# Odd-even orientation of the terminal methyl group

**The statement under comment.** An all-trans alkyl chain of $n\ge 3$ carbons stands on a flat surface with outward unit normal $\mathbf n$. The axis has the tilt $\theta$ from $\mathbf n$, the zigzag plane has the twist $\psi$ about the axis, and each C–C bond makes the angle $a$ with the axis. The angle $b_n$ between the normal and the last C–C bond, which carries the methyl group, then obeys

$$\cos b_n=\cos\theta\cos a+s_n\sin\theta\sin a\cos\psi,\qquad s_n=(-1)^n .$$

At fixed anchoring geometry with $\sin\theta\cos\psi\ne0$, the orientation of the methyl group therefore alternates with each added CH₂.

The carbons are numbered from the anchored end, so $C_1$ is bonded to the head group and $C_n$ is the methyl carbon. The comments below take the statement apart phrase by phrase.

**"An all-trans alkyl chain": the premises.** Let $\mathbf u_k$ be the unit vector from $C_k$ to $C_{k+1}$, with $k=1,\dots,n-1$. Three things are assumed about the chain:

1. All C–C bonds have the same length $\ell$.
2. The C–C–C angle has the same value $\gamma$ at each interior carbon, with $0<\gamma<\pi$.
3. Each C–C–C–C torsion angle equals $\pi$.

The bond from the head group to $C_1$ is not part of the zigzag, so its length and direction do not enter.

**"Zigzag": why every second bond is parallel.** The angle at $C_{k+1}$ lies between the directions $-\mathbf u_k$ and $\mathbf u_{k+1}$, both of which point away from that carbon. Hence

$$\mathbf u_k\cdot\mathbf u_{k+1}=-\cos\gamma .$$

The same holds for the next pair, so $\mathbf u_k$ and $\mathbf u_{k+2}$ have equal components along $\mathbf u_{k+1}$.

Now look along $\mathbf u_{k+1}$. The neighbour at the near end lies in the direction $-\mathbf u_k$, the neighbour at the far end in the direction $\mathbf u_{k+2}$. A torsion of $\pi$ means that the parts of these two directions perpendicular to $\mathbf u_{k+1}$ are opposite. They have equal length $\sin\gamma$, so

$$(\mathbf u_{k+2})_\perp=-(-\mathbf u_k)_\perp=(\mathbf u_k)_\perp .$$

Both components agree, and therefore $\mathbf u_{k+2}=\mathbf u_k$. The chain has two bond directions, $\mathbf u_1$ and $\mathbf u_2$, which alternate.

**"The axis": what it is and where $a$ comes from.** Two successive bonds displace the chain by $\ell(\mathbf u_1+\mathbf u_2)$, and this displacement repeats. The axis is its direction,

$$\mathbf c=\frac{\mathbf u_1+\mathbf u_2}{|\mathbf u_1+\mathbf u_2|},\qquad |\mathbf u_1+\mathbf u_2|^2=2-2\cos\gamma=4\sin^2\frac{\gamma}{2}.$$

The component of either bond along the axis is

$$\mathbf u_1\cdot\mathbf c=\mathbf u_2\cdot\mathbf c=\frac{1-\cos\gamma}{2\sin(\gamma/2)}=\sin\frac{\gamma}{2}.$$

Calling this $\cos a$, with $a$ between $0$ and $\pi/2$, gives

$$a=\frac{\pi-\gamma}{2}.$$

The angle $a$ is thus half the change of direction at a carbon. It is not half the bond angle.

**"Alternates": the sign sits in the bond vector.** A second unit vector in the zigzag plane is

$$\mathbf p=\frac{\mathbf u_1-\mathbf u_2}{|\mathbf u_1-\mathbf u_2|},\qquad |\mathbf u_1-\mathbf u_2|=2\cos\frac{\gamma}{2}=2\sin a .$$

It is perpendicular to $\mathbf c$, because $(\mathbf u_1+\mathbf u_2)\cdot(\mathbf u_1-\mathbf u_2)=1-1=0$. Half the sum and half the difference of the two bond vectors are $\cos a\,\mathbf c$ and $\sin a\,\mathbf p$. Adding and subtracting them yields $\mathbf u_1$ and $\mathbf u_2$, and the repetition of the bonds yields the rest:

$$\mathbf u_k=\cos a\,\mathbf c+(-1)^{k-1}\sin a\,\mathbf p .$$

The part along the axis is common to all bonds. The part across the axis changes sign from one bond to the next.

**"Tilt": a direction to measure the twist from.** Let $0<\theta<\pi/2$ be the angle between $\mathbf c$ and $\mathbf n$. In the plane of these two vectors, the unit vector perpendicular to $\mathbf c$ on the side of the normal is

$$\mathbf e=\frac{\mathbf n-\cos\theta\,\mathbf c}{\sin\theta}.$$

Its length is one, since $|\mathbf n-\cos\theta\,\mathbf c|^2=1-2\cos^2\theta+\cos^2\theta=\sin^2\theta$. Solving for the normal gives

$$\mathbf n=\cos\theta\,\mathbf c+\sin\theta\,\mathbf e .$$

**"Twist": an angle on the full circle.** The vector $\mathbf p$ is perpendicular to $\mathbf c$, so it can be written as

$$\mathbf p=\cos\psi\,\mathbf e+\sin\psi\,(\mathbf c\times\mathbf e),\qquad -\pi<\psi\le\pi .$$

This defines $\psi$. At $\psi=0$ the zigzag plane contains the normal, and the first bond leans from the axis towards the upper side. At $\psi=\pi$ the zigzag plane is the same, but the first bond leans towards the lower side. A twist that specifies the plane alone leaves these two cases undistinguished, and with them the sign of $\cos\psi$. Tying $\mathbf p$ to the first bond removes the ambiguity.

**"Obeys": the projection.** The angle between bond $k$ and the normal follows from one scalar product. With $\mathbf c\cdot\mathbf e=0$ and $\mathbf p\cdot\mathbf c=0$,

$$\mathbf u_k\cdot\mathbf n=\cos a\,(\mathbf c\cdot\mathbf n)+(-1)^{k-1}\sin a\,(\mathbf p\cdot\mathbf n),$$

$$\mathbf c\cdot\mathbf n=\cos\theta,\qquad \mathbf p\cdot\mathbf n=\sin\theta\,(\mathbf p\cdot\mathbf e)=\sin\theta\cos\psi .$$

The last bond has $k=n-1$, and $(-1)^{n-2}=(-1)^n$. This is the stated result. For an upright chain, $\theta=0$, the vector $\mathbf e$ is undefined. There $\mathbf n=\mathbf c$ gives $\cos b_n=\cos a$ directly, in agreement with the formula for any $\psi$.

**The same projection by rotations.** Put $z$ along the normal and start with an upright chain whose bond is $(-s\sin a,\,0,\,\cos a)$. A rotation by $\psi$ about $z$ turns it into

$$(-s\sin a\cos\psi,\;-s\sin a\sin\psi,\;\cos a).$$

A rotation by $\theta$ about $y$, which tips the axis towards $+x$, sends a vector $(X,Y,Z)$ to one with $z$ component $-X\sin\theta+Z\cos\theta$. The result is $s\sin\theta\sin a\cos\psi+\cos\theta\cos a$, as before. The order matters: the twist is applied about the chain axis while that axis is still upright.

**"Each added CH₂": what is compared with what.** Lengthening the chain by one CH₂ makes bond $n$ the last bond in place of bond $n-1$. If $\mathbf u_1$ and $\mathbf u_2$ keep their directions relative to the surface, then $\mathbf c$, $\mathbf p$, $\theta$ and $\psi$ are unchanged, and the sign of the second term reverses. With the abbreviations

$$A=\cos\theta\cos a,\qquad B=\sin\theta\sin a,$$

the two cases are

$$\cos b_n=A+B\cos\psi\ \ (n\text{ even}),\qquad \cos b_n=A-B\cos\psi\ \ (n\text{ odd}).$$

For $\cos\psi>0$ the methyl axis of the even chain is nearer to the normal. For $\cos\psi<0$ it is that of the odd chain. For $\cos\psi=0$ the alternation vanishes, as it does for $\theta=0$.

**"At fixed anchoring geometry": what the phrase excludes.** Suppose the longer chain is anchored with its first bond leaning the other way, so that $\psi$ becomes $\psi+\pi$. Then $\cos\psi$ changes sign together with $s_n$, their product stays the same, and $b_{n+1}=b_n$. Fixed anchoring geometry therefore means here that $\mathbf u_1$ and $\mathbf u_2$ keep their directions relative to the surface when the chain is lengthened; reversing the lean of the first bond in this way cancels the alternation.

A change from $\psi$ to $-\psi$ has no such effect, because $\cos\psi$ is even. Chains twisted to the left and to the right by the same amount have the same $b_n$.

**From the cosine to the angle.** Since $-1\le s_n\cos\psi\le 1$, the cosine of $b_n$ lies between $A-B=\cos(\theta+a)$ and $A+B=\cos(\theta-a)$. Both $\theta$ and $a$ are below $\pi/2$, and the cosine decreases between $0$ and $\pi$. Hence

$$|\theta-a|\le b_n\le\theta+a .$$

The two limits are reached when the zigzag plane contains the normal. The swing between even and odd chains is then

$$(\theta+a)-|\theta-a|=2\min(\theta,a).$$

If $\theta+a<\pi/2$, the upper limit keeps $b_n$ below $\pi/2$, and the last bond points away from the surface for both parities and every twist.

**"Orientation of the methyl group": from the bond to the hydrogens.** Assume that the three C–H bonds are arranged with threefold symmetry about $\mathbf u_{n-1}$, each at an angle $\tau$ to it. Let $\varphi_j=\varphi_0+2\pi j/3$, with $j=0,1,2$, be their azimuths about this axis, counted from the side of the normal. The component of C–H bond $j$ along the normal is

$$\cos\tau\cos b_n+\sin\tau\sin b_n\cos\varphi_j .$$

The three values of $\cos\varphi_j$ add up to the real part of $e^{i\varphi_0}(1+\omega+\omega^2)$ with $\omega=e^{2\pi i/3}$. From $\omega^3=1$ and $\omega\ne1$ it follows that $1+\omega+\omega^2=0$. The sum of the three components is therefore $3\cos\tau\cos b_n$, whatever the rotation $\varphi_0$ of the methyl group. The last C–C bond thus fixes the mean orientation of the C–H bonds.

**A layer with more than one twist.** Let $\langle\cdot\rangle$ denote the average over the chains of a layer that share $\theta$ and $a$, and let the distribution of $\psi$ be the same for both parities. Then

$$\langle\cos b\rangle_{\text{even}}-\langle\cos b\rangle_{\text{odd}}=2B\langle\cos\psi\rangle .$$

For the squared cosine, $(A+B\cos\psi)^2-(A-B\cos\psi)^2=4AB\cos\psi$, and so

$$\langle\cos^2 b\rangle_{\text{even}}-\langle\cos^2 b\rangle_{\text{odd}}=4AB\langle\cos\psi\rangle .$$

The condition $\langle\cos\psi\rangle=0$ removes both differences. Two cases show how the average enters:

- A fraction $w$ of the chains has twist $\psi$, and the rest has $\psi+\pi$. The average of the cosine is $(2w-1)\cos\psi$. At $w=1/2$ the mean alternation is gone although each chain is perfectly ordered.
- The twist has the probability density $(1+q\cos\psi)/(2\pi)$ with $|q|\le1$. The constant part contributes nothing to the average of $\cos\psi$, and the second part contributes $q/2$. The difference of the squared cosines is $2ABq$.

**The height of the methyl carbon.** The height of $C_n$ above $C_1$ is the sum of the rises $\ell\,\mathbf u_k\cdot\mathbf n$ over the $n-1$ bonds. The alternating signs add up to one for an odd number of bonds and to zero for an even number, so

$$h_n=\ell\left[(n-1)A+\frac{1+(-1)^n}{2}\,B\cos\psi\right].$$

One added CH₂ changes the height by $h_{n+1}-h_n=\ell\cos b_{n+1}$, an alternating step. Two added CH₂ groups change it by $2\ell A$, in which the twist has cancelled. The mean rise per carbon therefore carries no information on $\psi$, while the alternation of the steps does.

**Illustration: alkylphosphonic acids on aluminium oxide.** Compare the acids with $n=8$ and $n=9$ carbons in the alkyl chain, $C_1$ being the carbon bonded to phosphorus. The model takes an assumed tilt $\theta$ of 35°, an assumed C–C–C angle $\gamma$ of 110°, an assumed twist $\psi$ of 40° and an assumed bond length $\ell$ of 1.5 Å, all the same for both acids. The numbers that follow belong to this model.

The bond angle gives $a=(\pi-\gamma)/2$, which is 35°. The two terms of the formula are

- $A=\cos\theta\cos a$ = 0.671
- $B\cos\psi=\sin\theta\sin a\cos\psi$ = 0.252

Their sum and difference give the orientation of the methyl axis:

| Carbons $n$ | $s_n$ | $\cos b_n$ | $b_n$ (degrees) |
|---|---|---|---|
| 8 | +1 | 0.923 | 22.6 |
| 9 | −1 | 0.419 | 65.2 |

One added CH₂ turns the methyl axis away from the normal by 42.6°, although the tilt of the chain has not changed. The sum $\theta+a$ is below $\pi/2$, so both methyl groups point away from the oxide.

The curves for the even and the odd chain cross where $\cos\psi=0$, and beyond this twist the methyl axis of the odd chain is the one nearer to the normal. Plotted is $b_n$ against the twist $\psi$ for $n=8$ and $n=9$, with $\theta$ fixed at 35° and $\gamma$ at 110°. The vertical line marks the twist of 40° used in the table.

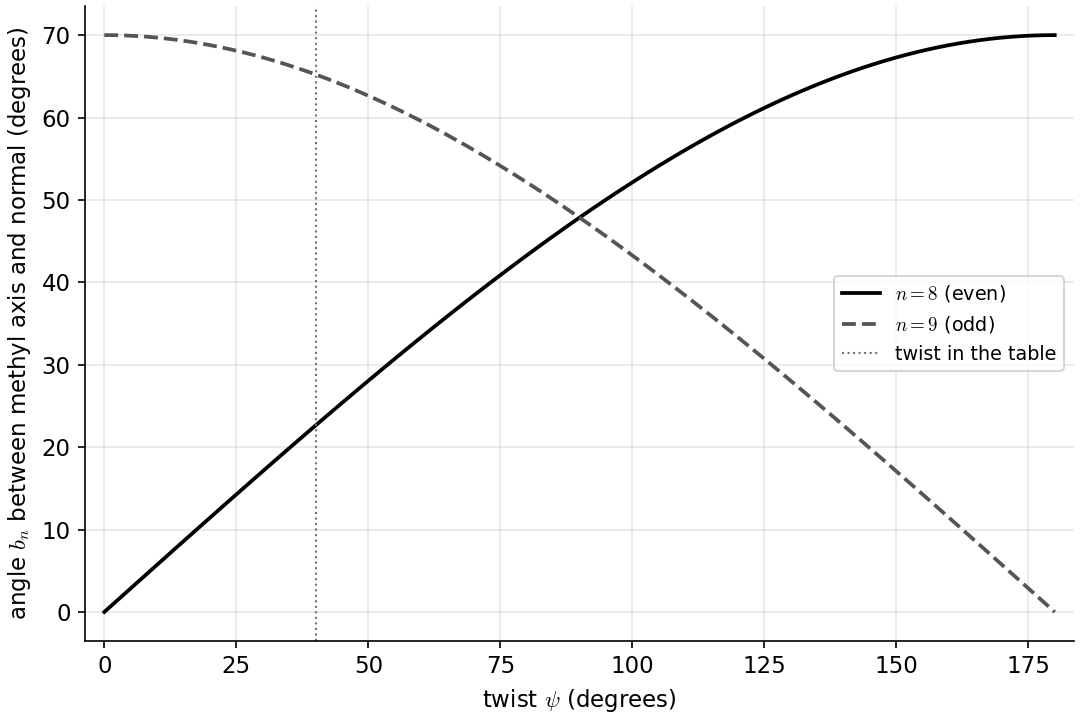

The methyl carbon rises by 0.628 Å from $n=8$ to $n=9$ and by 1.38 Å from $n=9$ to $n=10$. The mean of the two steps is $\ell A$, or 1.01 Å per carbon.